## The Fermi-contact deficit of cuspless Gaussian orbitals

### 1. Premises and conventions

One electron moves nonrelativistically in the field of a fixed point nucleus of charge $Ze$ at the origin. Its orbital $\phi(r)$ is real and spherically symmetric, and its density is $\rho=\phi^2/\langle\phi|\phi\rangle$. For a single electron the Coulomb and exchange operators cancel on the occupied orbital, so the Hartree–Fock energy is the expectation value of the one-electron Hamiltonian. In atomic units, with lengths in Bohr radii $a_0$ and energies in hartrees $E_\mathrm{h}$,

$$
\hat H=-\tfrac12\nabla^2-\frac Zr,\qquad
E[\phi]=\frac{\int\left(\tfrac12|\nabla\phi|^2-Z\phi^2/r\right)d^3r}{\int\phi^2\,d^3r}. \tag{1}
$$

The nucleus carries a point magnetic dipole $\mathbf m=g_N\mu_N\mathbf I$, and the electron has the spin moment $-g_e\mu_B\mathbf S$ with $g_e>0$. Both spins are measured in units of $\hbar$, and the magnetons are $\mu_B=e\hbar/2m_e$ and $\mu_N=e\hbar/2m_p$. The magnetic interaction is treated to first order in $\mathbf m$, so it is averaged over an orbital determined without it. Magnetic quantities are written in SI units and everything else in atomic units; a density in atomic units is converted to SI by dividing it by $a_0^3$.

### 2. The contact coupling measures the density at the nucleus

The vector potential of the nuclear dipole is

$$
\mathbf A_N=\frac{\mu_0}{4\pi}\frac{\mathbf m\times\mathbf r}{r^3}=\frac{\mu_0}{4\pi}\nabla\times\frac{\mathbf m}{r}.
$$

Its coupling to the orbital motion, $(e/m_e)\mathbf A_N\cdot\mathbf p$, is proportional to $\mathbf m\cdot(\mathbf r\times\mathbf p)/r^3$ and gives zero on a spherical orbital. What remains at first order is the spin term $g_e\mu_B\mathbf S\cdot\mathbf B$ with $\mathbf B=\nabla\times\mathbf A_N$. The identity $\nabla\times\nabla\times=\nabla(\nabla\cdot)-\nabla^2$ gives the Cartesian components

$$
B_k=\frac{\mu_0}{4\pi}\left[\sum_l m_l\,\partial_k\partial_l\frac1r-m_k\nabla^2\frac1r\right], \tag{2}
$$

where the derivatives are understood as distributions, so that $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$.

To average Eq. (2) we need the tensor $\int\rho\,\partial_k\partial_l(1/r)\,d^3r$. A spherical density singles out no direction, so this tensor is a multiple of $\delta_{kl}$. Its trace is $\int\rho\,\nabla^2(1/r)\,d^3r=-4\pi\rho(0)$, and each diagonal element is therefore $-4\pi\rho(0)/3$. Hence

$$
\langle\mathbf B\rangle=\frac{\mu_0}{4\pi}\left(-\frac{4\pi}{3}+4\pi\right)\rho(0)\,\mathbf m=\frac{2\mu_0}{3}\rho(0)\,\mathbf m .
$$

Inserting the nuclear moment yields the Fermi-contact spin Hamiltonian

$$
\hat H_\mathrm{c}=A\,\mathbf S\cdot\mathbf I,\qquad A=\frac{2\mu_0}{3}\,g_e\mu_B\,g_N\mu_N\,\rho(0). \tag{3}
$$

The orbital enters through the single number $\rho(0)$, the expectation value of $\delta(\mathbf r)$. A relative error in $\rho(0)$ is thus the same relative error in $A$.

### 3. The Coulomb ground state and its cusp

On a spherical function the Hamiltonian acts as

$$
\hat H\phi=-\tfrac12\phi''-\frac{\phi'+Z\phi}{r}, \tag{4}
$$

with primes denoting radial derivatives. Let $\phi$ and its first two radial derivatives be bounded near the origin. If $\phi$ is an eigenfunction, the left side is bounded, so the numerator of the last term must vanish as $r\to0$. This is the cusp condition

$$
\phi'(0)=-Z\phi(0). \tag{5}
$$

The function $e^{-Zr}$ makes that numerator vanish at every $r$, and Eq. (4) then reduces to $\hat H\phi=-\tfrac12Z^2\phi$. Being a nodeless bound eigenfunction, it is the ground state. With $4\pi\int_0^\infty r^2e^{-2Zr}dr=\pi/Z^3$ we obtain

$$
\psi_0=\left(\frac{Z^3}{\pi}\right)^{1/2}e^{-Zr},\qquad E_0=-\frac{Z^2}{2},\qquad \rho_0(0)=\frac{Z^3}{\pi}. \tag{6}
$$

The corresponding coupling follows from Eq. (3). In terms of the fine-structure constant $\alpha$, the relations $\mu_0e^2=4\pi\alpha\hbar/c$, $a_0=\hbar/(\alpha m_ec)$ and $E_\mathrm h=\alpha^2m_ec^2$ give $\mu_0\mu_B\mu_N/a_0^3=\pi\alpha^2(m_e/m_p)E_\mathrm h$, so that

$$
A_0=\frac23\,g_eg_N\,\alpha^2\,\frac{m_e}{m_p}\,Z^3E_\mathrm h. \tag{7}
$$

We judge a trial orbital by two dimensionless numbers, the relative energy error and the contact ratio:

$$
\eta=\frac{E-E_0}{|E_0|},\qquad R=\frac{\rho(0)}{\rho_0(0)}=\frac{A}{A_0}. \tag{8}
$$

The variational theorem ensures $\eta\ge0$. The quantity $1-R$ is the *contact deficit*.

### 4. Integrals over Gaussians centred on the nucleus

A normalised s-type Gaussian with exponent $a_i>0$ is

$$
g_i(r)=N_i\,e^{-a_ir^2},\qquad N_i=\left(\frac{2a_i}{\pi}\right)^{3/4}.
$$

Its radial derivative, $g_i'=-2a_irg_i$, vanishes at the origin. A finite combination $\phi=\sum_ic_ig_i$ therefore starts as a parabola,

$$
\phi(r)=\sum_ic_iN_i-r^2\sum_ic_iN_ia_i+O(r^4). \tag{9}
$$

Whenever $\phi(0)\neq0$, such a combination violates Eq. (5), whatever its length and its exponents.

The matrix elements follow from three radial moments,

$$
\int_0^\infty re^{-pr^2}dr=\frac1{2p},\qquad
\int_0^\infty r^2e^{-pr^2}dr=\frac{\sqrt\pi}{4p^{3/2}},\qquad
\int_0^\infty r^4e^{-pr^2}dr=\frac{3\sqrt\pi}{8p^{5/2}}.
$$

The first is elementary, and the other two come from differentiating $\int_0^\infty e^{-pr^2}dr=\tfrac12\sqrt{\pi/p}$ with respect to $p$. The product $g_ig_j$ is a Gaussian with exponent $p=a_i+a_j$. The second moment gives the overlap

$$
S_{ij}=N_iN_j\left(\frac\pi p\right)^{3/2}=\left(\frac{2\sqrt{a_ia_j}}{a_i+a_j}\right)^{3/2}. \tag{10}
$$

Since $\tfrac12g_i'g_j'=2a_ia_jr^2g_ig_j$, the fourth moment gives the kinetic integral

$$
T_{ij}=8\pi a_ia_jN_iN_j\,\frac{3\sqrt\pi}{8p^{5/2}}=\frac{3a_ia_j}{a_i+a_j}\,S_{ij}. \tag{11}
$$

The first moment gives the integral of $1/r$,

$$
U_{ij}=4\pi N_iN_j\,\frac1{2p}=2\sqrt{\frac{a_i+a_j}{\pi}}\;S_{ij}. \tag{12}
$$

The contact integral needs no integration: $\langle g_i|\delta(\mathbf r)|g_j\rangle=N_iN_j$. For a coefficient vector normalised by $\mathbf c^\mathsf TS\mathbf c=1$, the energy and the density at the nucleus are

$$
E=\mathbf c^\mathsf T(T-ZU)\,\mathbf c,\qquad \rho(0)=\Big(\sum_ic_iN_i\Big)^2. \tag{13}
$$

### 5. The energy-optimal single Gaussian

For one Gaussian of exponent $a$, Eqs. (10)–(12) give $S=1$, $T=3a/2$ and $U=2\sqrt{2a/\pi}$. Thus

$$
E(a)=\frac{3a}{2}-2Z\sqrt{\frac{2a}{\pi}},\qquad \rho(0)=\left(\frac{2a}{\pi}\right)^{3/2}. \tag{14}
$$

The stationarity condition is

$$
\frac{dE}{da}=\frac32-Z\sqrt{\frac{2}{\pi a}}=0 .
$$

The second derivative, $Z/\sqrt{2\pi a^3}$, is positive for all $a>0$, so the single root is the global minimum. At that root $\sqrt{2a/\pi}=4Z/(3\pi)$. The kinetic energy is then $4Z^2/(3\pi)$, the potential energy is $-8Z^2/(3\pi)$, and the density at the nucleus is the cube of $4Z/(3\pi)$:

$$
\boxed{\;a_*=\frac{8Z^2}{9\pi},\qquad E_*=-\frac{4Z^2}{3\pi},\qquad \rho_*(0)=\frac{64Z^3}{27\pi^3}\;} \tag{15}
$$

On division by the ground-state values of Eq. (6), the nuclear charge cancels:

$$
\boxed{\;\frac{E_*}{E_0}=\frac{8}{3\pi},\qquad R_*=\frac{A_*}{A_0}=\frac{64}{27\pi^2}\;} \tag{16}
$$

For every $Z$, the best single Gaussian recovers 85 percent of the binding energy but 24 percent of the density at the nucleus. By Eq. (3), its contact coupling is too small by a factor of 4.16.

The sign of this error is not fixed by the missing cusp alone, because $\rho(0)$ in Eq. (14) grows without bound with $a$. Setting $\rho(0)=Z^3/\pi$ gives

$$
a=\tfrac12\pi^{1/3}Z^2,\qquad E=\left(\tfrac34\pi^{1/3}-2\pi^{-1/3}\right)Z^2 .
$$

This exponent is 2.59 times $a_*$, and the Gaussian that has it recovers 53 percent of the binding energy. The deficit in Eq. (16) results from the Gaussian shape together with the choice of exponent by the energy.

### 6. Why a good energy does not imply a good contact density

Write a trial function as $\phi=\psi_0+\chi$, without normalising it. Since $\hat H$ is Hermitian and $(\hat H-E_0)\psi_0=0$, the terms linear in $\chi$ drop out of the energy error:

$$
E[\phi]-E_0=\frac{\langle\chi|\hat H-E_0|\chi\rangle}{\langle\phi|\phi\rangle}. \tag{17}
$$

In contrast, $\phi(0)^2=\psi_0(0)^2+2\psi_0(0)\chi(0)+\chi(0)^2$ contains a linear term. Moreover, Eq. (17) weights the error with the volume element $4\pi r^2dr$, which vanishes at the point where the contact operator acts. Two constructions make the consequences quantitative.

**The energy places no bound on the contact ratio.** Choose $\chi=\lambda\psi_0(0)e^{-wr^2}$ with real $\lambda$ and $w>0$. The function $e^{-wr^2}$ has the squared norm $(\pi/2w)^{3/2}$ and the energy $E(w)$ of Eq. (14), so

$$
\langle\chi|\hat H-E_0|\chi\rangle=\lambda^2\,\frac{Z^3}{\pi}\left(\frac{\pi}{2w}\right)^{3/2}\left[\frac{3w}{2}-2Z\sqrt{\frac{2w}{\pi}}+\frac{Z^2}{2}\right]. \tag{18}
$$

As $w\to\infty$ at fixed $\lambda$, this expression tends to zero as $w^{-1/2}$. The norm of $\chi$ also tends to zero, so $\langle\phi|\phi\rangle\to1$. Meanwhile $\phi(0)=(1+\lambda)\psi_0(0)$ for every $w$. Therefore $\eta\to0$ while $R\to(1+\lambda)^2$, which can be any non-negative number. Convergence of the energy does not by itself imply convergence of the contact coupling.

**Rounding the cusp costs little energy.** Now give the ground state the flat top of Eq. (9) inside a radius $r_c$ and leave its shape unchanged outside. With $s=Zr$ and $x=Zr_c$, put $\phi=\psi_0(0)f(s)$, where

$$
f(s)=\begin{cases}e^{-x}\left(1+\dfrac{x^2-s^2}{2x}\right),& s\le x,\\ e^{-s},& s\ge x.\end{cases} \tag{19}
$$

The two constants of the parabola have been fixed so that $f$ and $f'=df/ds$ are continuous at $s=x$. In the scaled variable, Eq. (1) gives

$$
\langle\phi|\phi\rangle=4\int_0^\infty f^2s^2\,ds,\qquad
\langle\phi|\hat H-E_0|\phi\rangle=4Z^2\int_0^\infty\left(\tfrac12f'^2s^2-f^2s+\tfrac12f^2s^2\right)ds .
$$

Inside the cap the integrands are polynomials, with $f'=-e^{-x}s/x$:

$$
\begin{aligned}
\int_0^xf'^2s^2\,ds&=e^{-2x}\,\frac{x^3}{5},\\
\int_0^xf^2s\,ds&=e^{-2x}\left(\frac{x^2}{2}+\frac{x^3}{4}+\frac{x^4}{24}\right),\\
\int_0^xf^2s^2\,ds&=e^{-2x}\left(\frac{x^3}{3}+\frac{2x^4}{15}+\frac{2x^5}{105}\right).
\end{aligned}
$$

Outside it $f'^2=f^2=e^{-2s}$, and integration by parts gives

$$
\int_x^\infty f^2s\,ds=\frac{e^{-2x}}{4}(1+2x),\qquad \int_x^\infty f^2s^2\,ds=\frac{e^{-2x}}{4}(1+2x+2x^2).
$$

The squared norm is therefore $e^{-2x}P(x)$, with

$$
P(x)=1+2x+2x^2+\frac{4x^3}{3}+\frac{8x^4}{15}+\frac{8x^5}{105}.
$$

In $\langle\phi|\hat H-E_0|\phi\rangle$ the outer region contributes $2Z^2x^2e^{-2x}$, and the inner region contributes

$$
Z^2e^{-2x}\left(-2x^2+\frac{x^3}{15}+\frac{x^4}{10}+\frac{4x^5}{105}\right).
$$

The terms in $x^2$ cancel. Dividing by the squared norm and by $|E_0|=Z^2/2$, and using $f(0)=e^{-x}(1+x/2)$ for the density, we find

$$
\eta=\frac{1}{P(x)}\left(\frac{2x^3}{15}+\frac{x^4}{5}+\frac{8x^5}{105}\right),\qquad R=\frac{(1+x/2)^2}{P(x)}. \tag{20}
$$

A comparison of coefficients shows that $P(x)>(1+x/2)^2$ for all $x>0$, so every such rounding produces a deficit. For a small cap, $1-R=x+O(x^2)$, whereas $\eta=2x^3/15+O(x^4)$. Eliminating $x$ gives

$$
1-R\simeq\left(\frac{15}{2}\,\eta\right)^{1/3}\qquad(x\to0). \tag{21}
$$

Within the family of Eq. (19), the deficit is of first order in the rounding radius and the energy error is of third order. In this limit, halving the deficit requires an energy error eight times smaller.

### 7. Contracted expansions of the 1s function

An STO-$n$G function is the normalised combination of $n$ Gaussians that best fits a Slater function in the least-squares sense. Take first the Slater function of unit exponent, $\psi=\pi^{-1/2}e^{-r}$. For normalised $\phi$,

$$
\int(\phi-\psi)^2d^3r=2-2\sigma,\qquad \sigma=\sum_ic_i\,b(a_i),
$$

where $b(a_i)=\langle g_i|\psi\rangle$. The fit thus maximises the overlap $\sigma$.

To evaluate $b$, complete the square in

$$
J(a,q)=\int_0^\infty e^{-ar^2-qr}dr=\frac12\sqrt{\frac\pi a}\;e^{q^2/4a}\,\operatorname{erfc}\!\left(\frac{q}{2\sqrt a}\right).
$$

Differentiation gives $\partial J/\partial q=(qJ-1)/2a$. A second differentiation brings down the required factor $r^2$ in the integrand and gives $\partial^2J/\partial q^2=[(2a+q^2)J-q]/4a^2$. Setting $q=1$ and including the factor $4\pi$ and both normalisation constants, we have

$$
b(a)=\frac{\sqrt\pi}{a^2}\left(\frac{2a}{\pi}\right)^{3/4}\big[(2a+1)J(a,1)-1\big]. \tag{22}
$$

Introduce a Lagrange multiplier $\Lambda$ and make $\sigma-\tfrac12\Lambda(\mathbf c^\mathsf TS\mathbf c-1)$ stationary. Variation of $c_i$ gives $b(a_i)=\Lambda\sum_jS_{ij}c_j$. Multiplying by $c_i$ and summing shows that $\Lambda=\sigma$. For the variation of $a_i$, Eq. (10) supplies $a_i\,\partial\ln S_{ij}/\partial a_i=\tfrac34(a_j-a_i)/(a_i+a_j)$ for $j\ne i$, while $S_{ii}=1$ is constant. For nonzero coefficients the conditions of the fit are then

$$
b(a_i)=\sigma\sum_jS_{ij}c_j,\qquad
a_i\,b'(a_i)=\frac{3\sigma}{4}\sum_j\frac{a_j-a_i}{a_i+a_j}\,S_{ij}c_j , \tag{23}
$$

where $b'=db/da$. These conditions involve volume integrals and impose no constraint on the value $\phi(0)$ as such.

The fit to a Slater function of exponent $\zeta$ follows by the change of variable $r\to\zeta r$, which leaves overlaps unchanged. It is $\zeta^{3/2}\phi(\zeta r)$, with exponents $\zeta^2a_i$ and the same coefficients. By Eqs. (10)–(12), $S$ is unchanged, $T$ is multiplied by $\zeta^2$ and $U$ by $\zeta$. Define $t=\mathbf c^\mathsf TT\mathbf c$ and $u=\mathbf c^\mathsf TU\mathbf c$ at unit exponent. Equation (13) then becomes

$$
E(\zeta)=\zeta^2t-Z\zeta u,\qquad R(\zeta)=\pi\left(\frac\zeta Z\right)^3\Big(\sum_ic_iN_i\Big)^2, \tag{24}
$$

with the $N_i$ also taken at unit exponent. The fit to the ground state has $\zeta=Z$, and the scale of lowest energy, from $dE/d\zeta=0$, is $\zeta_*=Zu/2t$. For either choice $\zeta/Z$ is independent of $Z$, and so are $\eta$ and $R$. The deficit of a given expansion is the same for every one-electron ion obeying the premises of Section 1.

### 8. Numerical illustration: STO-3G and STO-6G for H 1s

Take $Z=\zeta=1$. The exponents and coefficients that define the two expansions are given inputs, listed below in rounded form. They satisfy the normalisation condition and both sets of equations (23) with residuals smaller than 1 × 10⁻⁶.

| Expansion | $a_i$ ($a_0^{-2}$) | $c_i$ |
|---|---|---|
| STO-3G | 2.227661 | 0.1543290 |
| | 0.4057712 | 0.5353281 |
| | 0.1098175 | 0.4446345 |
| STO-6G | 23.10303 | 0.009163596 |
| | 4.235916 | 0.04936149 |
| | 1.185057 | 0.1685383 |
| | 0.4070989 | 0.3705628 |
| | 0.1580884 | 0.4164915 |
| | 0.06510954 | 0.1303341 |

The amplitudes at the nucleus, $\sum_ic_iN_i$, are 0.4550 for STO-3G and 0.5301 for STO-6G, against 0.5642 for the ground state, all in atomic units. Equations (13) and (22) give the energies, densities and overlaps in the next table, and the first row uses Eq. (15). The coupling $A=RA_0$ is quoted as a frequency per unit nuclear $g$ factor, $A/(hg_N)$, which requires no nuclear datum.

| Orbital | $\sigma$ | $E$ ($E_\mathrm h$) | $\rho(0)$ ($a_0^{-3}$) | $R$ | $A/(hg_N)$ (MHz) |
|---|---|---|---|---|---|
| Optimal single Gaussian | 0.9781795 | -0.424413 | 0.0764 | 0.240 | 61.2 |
| STO-3G | 0.9998347 | -0.494907 | 0.2070 | 0.650 | 165.7 |
| STO-6G | 0.9999994 | -0.499827 | 0.2810 | 0.883 | 224.9 |
| Ground state $\psi_0$ | 1 | $-1/2$ | 0.3183 | 1 | 254.7 |

STO-3G misses 1.02 percent of the binding energy and 35.0 percent of the contact coupling. STO-6G misses 0.0346 percent of the binding energy and 11.7 percent of the contact coupling. Optimising the scale does not remove these deficits: $\zeta_*$ is 1.00062 for STO-3G and 1.00001 for STO-6G, and by Eq. (24) each value of $R$ changes by less than one hundredth.

The Gaussian densities level off below the cusp of the ground state, and the region in which they fall short narrows from one Gaussian to three to six. The figure shows $\rho(r)$ for the four orbitals of the last table, with $Z=1$ and, for the two expansions, $\zeta=1$. STO-6G follows the ground state closely except in a small region around the nucleus, which carries little weight in the energy but contains the one point that fixes $A$; there it reaches only 88.3 percent of $\rho_0(0)$.

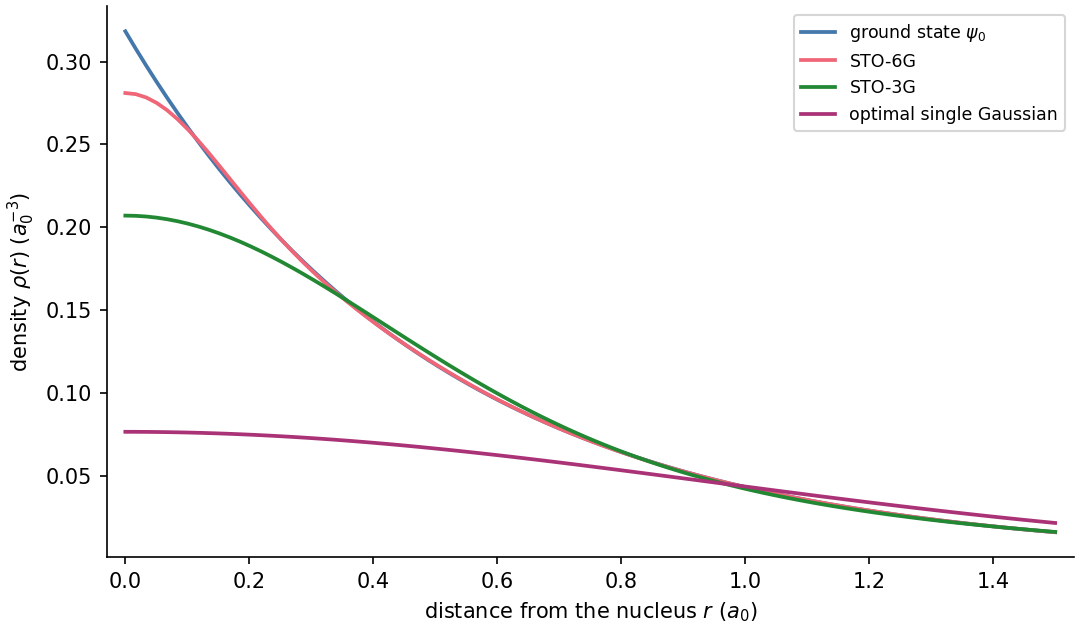

In going from three Gaussians to six, the energy error falls by a factor of 29.4 and the contact deficit by a factor of 2.99. The second factor lies within ten percent of the cube root of the first, 3.09, which is the relation that Eq. (21) gives for a parabolic cap. With six Gaussians the energy is within 0.173 millihartree of $E_0$, while $A/(hg_N)$ is still 29.8 MHz below its ground-state value.